Electrons leave a plane wall at steady flux $\Gamma$, and a uniform field draws them away without collisions. Counting them as they cross the wall gives $g(v)$, the fraction emitted per unit normal speed $v$. Counting those present in a thin layer gives the density $n$. Each emitted electron contributes to $n$ in inverse proportion to its local speed $\sqrt{v^2+2\varphi s^2}$, where $\varphi$ is the energy gained divided by $kT$ and $s=\sqrt{kT/m}$. Near the wall the slowest electrons therefore control the slope:

$$\frac{dn}{d\log_{10}\varphi}\;\to\;-\frac{\ln 10}{2}\,\Gamma\,g(0)\qquad(\varphi\to0).$$

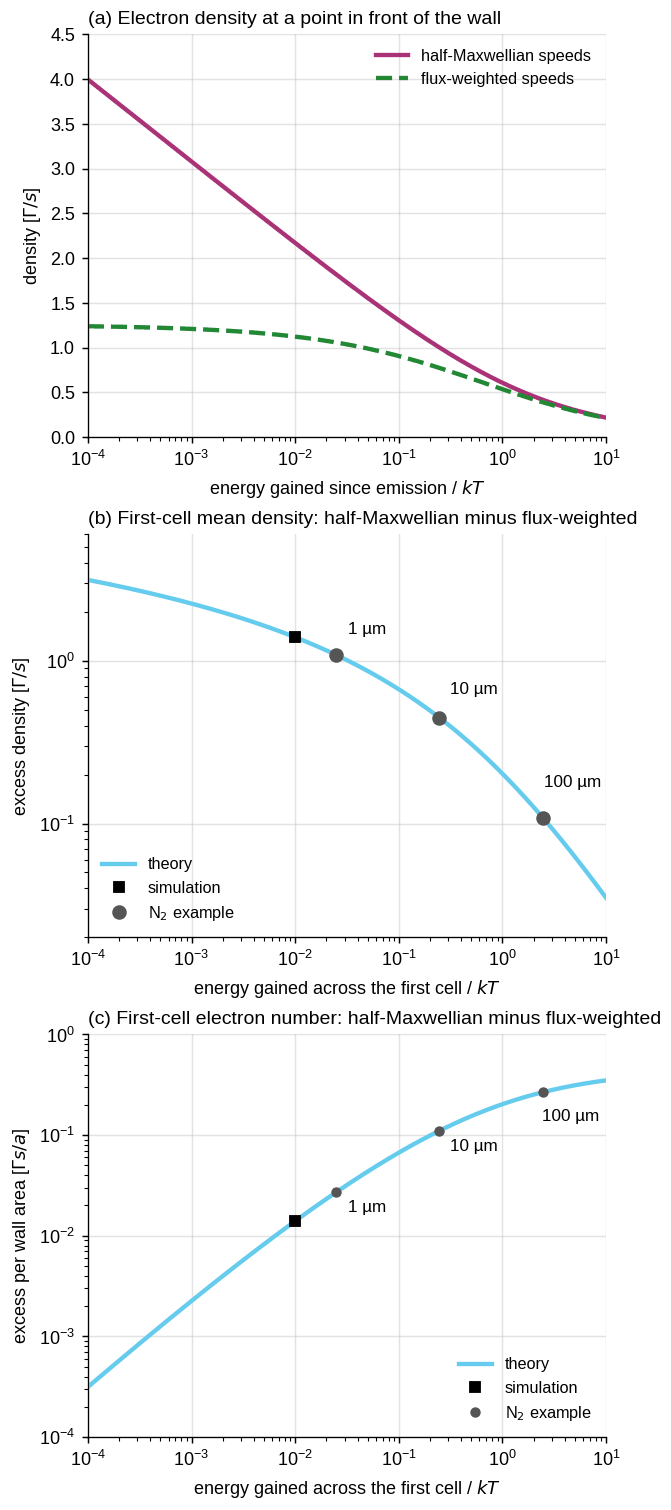

In panel (a), read the drop $D$ of the solid magenta curve over the leftmost decade, in units of $\Gamma/s$. Then $s\,g(0)\approx 0.87\,D$, which should come out close to $\sqrt{2/\pi}\approx0.80$, the value of a half-Maxwellian at zero speed. A density profile has measured an emission probability.

The dashed green curve levels off instead, so its $g(0)$ must vanish. Its speeds are drawn from $g\propto v\,e^{-v^2/2s^2}$, and the factor $v$ is what makes the electrons *present* at the wall half-Maxwellian.